# The dip of the bcc L[111] branch near $\xi=2/3$

> **Statement.** In a monatomic bcc crystal with central springs $k_1$ to first and $k_2$ to second neighbours, the longitudinal branch along [111] obeys
> $$M\omega_L^2=2k_1(1-\cos3\pi\xi)+\tfrac23k_1(1-\cos\pi\xi)+2k_2(1-\cos2\pi\xi).\tag{1}$$
> At $\xi=2/3$ the [111] rows of atoms move rigidly and $M\omega_L^2=k_1+3k_2$; at H it is $16k_1/3$. For $0\le k_2/k_1<7/3$ the branch has a minimum between $\xi=1/2$ and H where $\cos\pi\xi$ takes the value found in comment 7, and this minimum lies at $\xi=2/3$ if $k_2=k_1/6$. The displacement pattern at $\xi=2/3$, carried far enough with the right sign, produces the ω structure.

The comments below supply the premises and the steps.

## 1. On the conventions

The cubic lattice parameter is $a$, the atomic mass $M$, and $\omega$ is an angular frequency. Atoms sit at
$$\mathbf X=\tfrac a2(m_1,m_2,m_3),\qquad m_i\ \text{all even or all odd}.$$
The wavevector is $\mathbf q=(2\pi/a)(\xi,\xi,\xi)$ with $0\le\xi\le1$. The end point $\xi=1$ is H: it differs from $(2\pi/a)(1,0,0)$ by $(2\pi/a)(0,1,1)$, which is a reciprocal-lattice vector of bcc because its indices have an even sum.

The motion is classical and harmonic. Each spring has its natural length in the undisturbed crystal, $k_1>0$ and $k_2\ge0$. The ratio $r=k_2/k_1$ is used throughout.

## 2. On "central springs": why a bond feels one component

Let a spring join atoms separated by $\mathbf R$, and let $\mathbf d$ be the difference of their displacements. Its length changes by
$$|\mathbf R+\mathbf d|-|\mathbf R|=\hat{\mathbf R}\cdot\mathbf d+O(d^2).$$
Since the spring starts at its natural length, its energy is half the spring constant times the square of this change. To second order that is $\tfrac12k_R(\hat{\mathbf R}\cdot\mathbf d)^2$, and motion perpendicular to the bond costs nothing at this order.

Differentiation with respect to the displacement of the atom at $\mathbf X$ gives the force, hence
$$M\ddot{\mathbf u}(\mathbf X)=\sum_{\mathbf R}k_R\,\hat{\mathbf R}\,\big[\hat{\mathbf R}\cdot(\mathbf u(\mathbf X+\mathbf R)-\mathbf u(\mathbf X))\big].$$
The sum runs over the eight first neighbours $\tfrac a2(\pm1,\pm1,\pm1)$ and the six second neighbours $\pm a\hat{\mathbf x},\pm a\hat{\mathbf y},\pm a\hat{\mathbf z}$.

Insert $\mathbf u=\mathbf e\,e^{i(\mathbf q\cdot\mathbf X-\omega t)}$. The terms for $\mathbf R$ and $-\mathbf R$ have the same spring constant and the same product $\hat{\mathbf R}\hat{\mathbf R}^{T}$, so their imaginary parts cancel:
$$M\omega^2\mathbf e=D\,\mathbf e,\qquad D=\sum_{\mathbf R}k_R\,(1-\cos\mathbf q\cdot\mathbf R)\,\hat{\mathbf R}\hat{\mathbf R}^{T}.\tag{2}$$

## 3. On "longitudinal": why [111] is a polarisation

A permutation of the three coordinates maps each neighbour shell onto itself. It also leaves $\mathbf q\cdot\mathbf R$ unchanged, because $\mathbf q$ has three equal components. Therefore the diagonal elements of $D$ are equal to one another, and so are the off-diagonal elements.

Every row of $D$ then has the same sum, which makes $\mathbf n=(1,1,1)/\sqrt3$ an eigenvector. Its eigenvalue is $\mathbf n^TD\,\mathbf n$:
$$M\omega_L^2=\sum_{\mathbf R}k_R\,(1-\cos\mathbf q\cdot\mathbf R)\,(\hat{\mathbf R}\cdot\mathbf n)^2.\tag{3}$$

## 4. On the three cosines: counting the neighbours

For a first neighbour with signs $s_i=\pm1$, the phase is $\pi\xi(s_1+s_2+s_3)$ and the projection is $\hat{\mathbf R}\cdot\mathbf n=(s_1+s_2+s_3)/3$. The sum of signs is $\pm3$ for two neighbours and $\pm1$ for six. A second neighbour has phase $\pm2\pi\xi$ and projection $\pm1/\sqrt3$.

| Neighbours | Number | Phase (size) | $(\hat{\mathbf R}\cdot\mathbf n)^2$ | Weight in (3) |
|---|---|---|---|---|
| first, in the row | 2 | $3\pi\xi$ | 1 | $2k_1$ |
| first, off the row | 6 | $\pi\xi$ | 1/9 | $2k_1/3$ |
| second | 6 | $2\pi\xi$ | 1/3 | $2k_2$ |

Each weight is the number times the squared projection times the spring constant. Multiplying each by one minus the cosine of its phase gives (1).

## 5. On "the rows move rigidly"

Successive atoms of a [111] row are separated by $\tfrac a2(1,1,1)$, so their phases differ by $3\pi\xi$. At $\xi=2/3$ this is $2\pi$. All atoms of one row then have the same displacement at every instant, and the springs inside the row keep their length. The first term of (1) vanishes.

What remains is the sliding of rows past one another. With $\cos(2\pi/3)=\cos(4\pi/3)=-1/2$,
$$M\omega_L^2(2/3)=\tfrac23k_1\cdot\tfrac32+2k_2\cdot\tfrac32=k_1+3k_2.\tag{4}$$

At H the phase along the row is $3\pi$, so successive atoms move oppositely and the row springs contribute $4k_1$. The off-row first neighbours also move oppositely and add $4k_1/3$. Second neighbours have phase $2\pi$ and move together, so $k_2$ drops out:
$$M\omega_L^2(\mathrm H)=\tfrac{16}{3}k_1.\tag{5}$$

The value (4) lies below (5) if $k_2<13k_1/9$.

## 6. On $k_1+3k_2$: a check by stretched springs

Number the (111) planes by $p=m_1+m_2+m_3$. The phase of the wave on plane $p$ is $\pi\xi p$, which at $\xi=2/3$ is $2\pi p/3$, so the pattern repeats after three planes. Since $D$ is even in $\mathbf q$, the waves with $\mathbf q$ and $-\mathbf q$ have the same frequency and can be combined into a real standing wave. Choose its phase so that plane 0 is at rest:
$$u_p=\frac{2u}{\sqrt3}\sin\frac{2\pi p}{3},\qquad (u_0,u_1,u_2)=(0,\,u,\,-u).\tag{6}$$

Now count energy per atom, taking each spring once.

- **Off-row first neighbours.** Each atom has three such springs leading from $p$ to $p+1$. The relative displacements for the three kinds of plane are $u,-2u,u$, with mean square $2u^2$. The squared projection is 1/9, so the energy is $\tfrac12k_1\cdot3\cdot2u^2/9=k_1u^2/3$.
- **Second neighbours.** Each atom has three such springs leading from $p$ to $p+2$. The relative displacements are $-u,-u,2u$, again with mean square $2u^2$. The squared projection is 1/3, so the energy is $\tfrac12k_2\cdot3\cdot2u^2/3=k_2u^2$.
- **Row springs.** They join $p$ to $p+3$ and are not stretched.

The total is $(k_1+3k_2)u^2/3$. For a normal mode this must equal $\tfrac12M\omega_L^2$ times the mean square displacement, which is $2u^2/3$. The two agree if $M\omega_L^2=k_1+3k_2$, as in (4).

## 7. On "dip": a low value is not yet a minimum

The slope of (1) at $\xi=2/3$ is
$$\frac{d(M\omega_L^2)}{d\xi}\bigg|_{2/3}=\sqrt3\,\pi\left(\tfrac13k_1-2k_2\right).\tag{7}$$
It vanishes if $k_2=k_1/6$ and otherwise does not. The rigidity of the rows therefore fixes the value at $\xi=2/3$, while the position of the minimum depends on $r$.

To find that position, put $c=\cos\pi\xi$ and use $\cos3\pi\xi=4c^3-3c$ and $\cos2\pi\xi=2c^2-1$. Then (1) becomes a cubic:
$$\frac{M\omega_L^2}{k_1}=g(c)=\tfrac83+4r+\tfrac{16}{3}c-4rc^2-8c^3.\tag{8}$$
Because $c$ falls steadily from 1 to $-1$ as $\xi$ goes from 0 to 1, interior extrema in $c$ and in $\xi$ correspond. Setting $g'(c)=\tfrac{16}3-8rc-24c^2=0$ gives
$$c_\pm=\frac{-r\pm\sqrt{r^2+8}}{6}.\tag{9}$$

The second derivative is $g''(c)=-8r-48c$. It equals $+8\sqrt{r^2+8}$ at $c_-$ and $-8\sqrt{r^2+8}$ at $c_+$, so $c_-$ marks a minimum and $c_+$ a maximum. The maximum has $0<c_+<1$ and lies inside the zone line. The minimum lies inside it if $c_->-1$, that is
$$\sqrt{r^2+8}<6-r\quad\Longleftrightarrow\quad r<\tfrac73 .$$
The equivalence follows by squaring for $r<6$; for $r\ge6$ the left inequality fails.

For $0\le r<7/3$ the branch thus rises from zero to a maximum, falls to a minimum, and rises again to H. Since $r+\sqrt{r^2+8}$ grows with $r$, the minimum moves towards H as $k_2$ grows. It passes $\xi=2/3$ at $r=1/6$, where $\sqrt{r^2+8}=17/6$ and $c_-=-1/2$.

$M\omega_L^2/k_1$ from (8) is plotted against $\xi$ from the zone centre to H, with $r$ held at 0, 1/6, 1 and 7/3. The minimum lies just below $\xi=2/3$ for $r=0$, on it for $r=1/6$ and beyond it for $r=1$; for $r=7/3$ it has reached H and the dip is gone. All four curves end at the same value, because $k_2$ drops out at H.

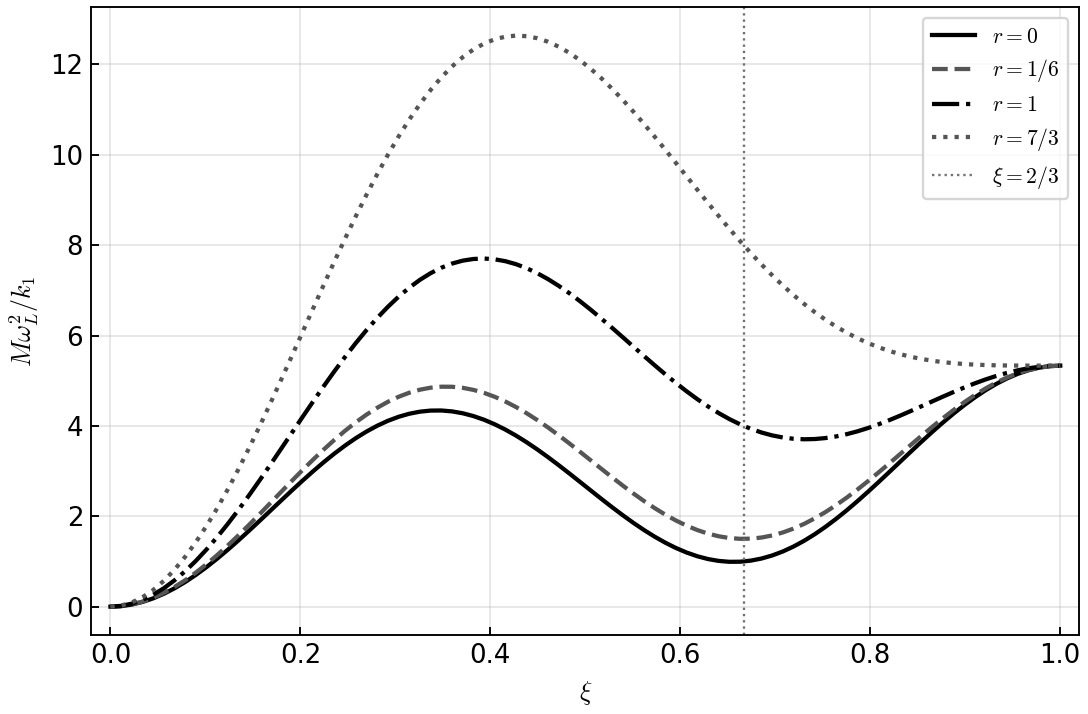

## 8. On "geometric"

Set $k_2=0$, so that all remaining springs are equal. Then $c_-=-\sqrt2/3$, and the minimum value is
$$g(c_-)=\frac83-\frac{32\sqrt2}{27}.$$
This is 0.991 in units of $k_1$, against 16/3 at H. The dip is present with one kind of spring. It needs no weakened bond and no competing longer-range force: it follows from the phases and projections in the table of comment 4.

## 9. On the ω structure

The planes of comment 6 are spaced by $d=a/(2\sqrt3)$. In the pattern (6) with $u>0$, planes 1 and 2 approach each other and plane 0 stays. Their separation is $d-2u$, so they merge at
$$u=\frac d2=\frac{a}{4\sqrt3}.\tag{10}$$

To identify the result, take plane 0. Its atoms form a triangular lattice with basis vectors $\mathbf b_1=a(1,-1,0)$ and $\mathbf b_2=a(0,1,-1)$, which have length $\sqrt2\,a$ and enclose the angle $2\pi/3$. Plane 1 contains the atom $\tfrac a2(1,1,-1)$. Removing its component along $\mathbf n$ leaves
$$\tfrac a2(1,1,-1)-\tfrac a6(1,1,1)=\tfrac13\mathbf b_1+\tfrac23\mathbf b_2 .$$
Plane 2 has twice this shift, which is equivalent to $\tfrac23\mathbf b_1+\tfrac13\mathbf b_2$.

The repeat distance along $\mathbf n$ is $3d=\sqrt3\,a/2$, and the merged layer lies at half of it. The hexagonal cell therefore holds atoms at
$$(0,0,0),\quad(\tfrac13,\tfrac23,\tfrac12),\quad(\tfrac23,\tfrac13,\tfrac12).$$
This is the ideal ω structure: triangular layers alternating with honeycomb layers. The cell volume is $3a^3/2$, three times the bcc volume per atom, as it must be for a shuffle without strain.

The sign matters. With $u=-d/2$, planes 1 and 2 move apart, and the gaps between successive planes become $d/2,\,2d,\,d/2$. No planes merge, and the result is not ω. The harmonic energy $(k_1+3k_2)u^2/3$ is the same for both signs, so a preference for one of them must come from terms odd in $u$.

Nor does the dip by itself make the crystal transform. Since $k_1+3k_2>0$, the energy rises for small $u$ of either sign. The mode supplies the path to ω, and the harmonic model supplies a restoring force along it.

## 10. On fixing $k_1$ and $k_2$ from elastic constants

For $\mathbf q=(q,0,0)$, all eight first neighbours have phase $\pm qa/2$ and squared projection 1/3 on each axis. The off-diagonal elements of $D$ cancel between neighbours of opposite $y$ or $z$ sign. The second neighbours $\pm a\hat{\mathbf x}$ act on the longitudinal wave; the other four have phase zero. Hence
$$M\omega_L^2=\tfrac83k_1\left(1-\cos\tfrac{qa}2\right)+2k_2(1-\cos qa),\qquad M\omega_T^2=\tfrac83k_1\left(1-\cos\tfrac{qa}2\right).$$

For long waves, elasticity gives $\rho\omega_L^2=C_{11}q^2$ and $\rho\omega_T^2=C_{44}q^2$, with $\rho=2M/a^3$. Expanding the cosines,
$$C_{11}=\frac{2k_1}{3a}+\frac{2k_2}{a},\qquad C_{44}=\frac{2k_1}{3a}.\tag{11}$$

The [111] branch supplies the third constant. For small $\xi$, (1) becomes $M\omega_L^2=\pi^2\xi^2(\tfrac{28}3k_1+4k_2)$, and $q^2=12\pi^2\xi^2/a^2$. Comparison with $\rho\omega_L^2=\tfrac13(C_{11}+2C_{12}+4C_{44})q^2$ gives $C_{12}=2k_1/(3a)$. The model thus forces $C_{12}=C_{44}$, and two springs cannot fit three independent constants.

Choosing $C_{11}$ and $C_{44}$ as the data to be matched, (11) gives $k_1=\tfrac32aC_{44}$ and $k_2=\tfrac12a(C_{11}-C_{44})$. Then (4) and (5) take the form
$$M\omega_L^2(2/3)=\tfrac32aC_{11},\qquad M\omega_L^2(\mathrm H)=8aC_{44},\qquad \frac{\omega_L(2/3)}{\omega_L(\mathrm H)}=\sqrt{\frac{3C_{11}}{16\,C_{44}}}.\tag{12}$$
The ratio contains neither the lattice parameter nor the mass.

## 11. Numerical illustration: α-Fe

Compiled values at 300 K (Sha, 2006) are $C_{11}=$ 232.2 GPa, $C_{12}=$ 135.6 GPa and $C_{44}=$ 117 GPa. Here $C_{12}$ exceeds $C_{44}$, so the model cannot reproduce all three. With $C_{11}$ and $C_{44}$ matched, $r=$ 0.328, and (12) gives
$$\omega_L(2/3)/\omega_L(\mathrm H)=0.610.$$

For phonon energies, take the mass 55.845 amu and an assumed lattice parameter $a=$ 0.29 nm. The model's springs are then $k_1=$ 50.9 N/m and $k_2=$ 16.7 N/m. Equations (8) and (9) give these points of the branch:

| Point | $\xi$ | $\hbar\omega_L$ (meV) |
|---|---|---|
| maximum | 0.362 | 35.8 |
| rigid rows | 2/3 | 21.7 |
| minimum | 0.678 | 21.7 |
| H | 1 | 35.6 |

Since $r>1/6$, the minimum lies on the H side of $\xi=2/3$.

The choice of elastic data can be varied. In the model $C_{11}-C_{12}=2k_2/a$ as well; taking $k_2$ from this difference and $k_1$ from $C_{44}$ changes the frequency ratio from 0.610 to 0.585. With either choice the frequency at $\xi=2/3$ is below that at H.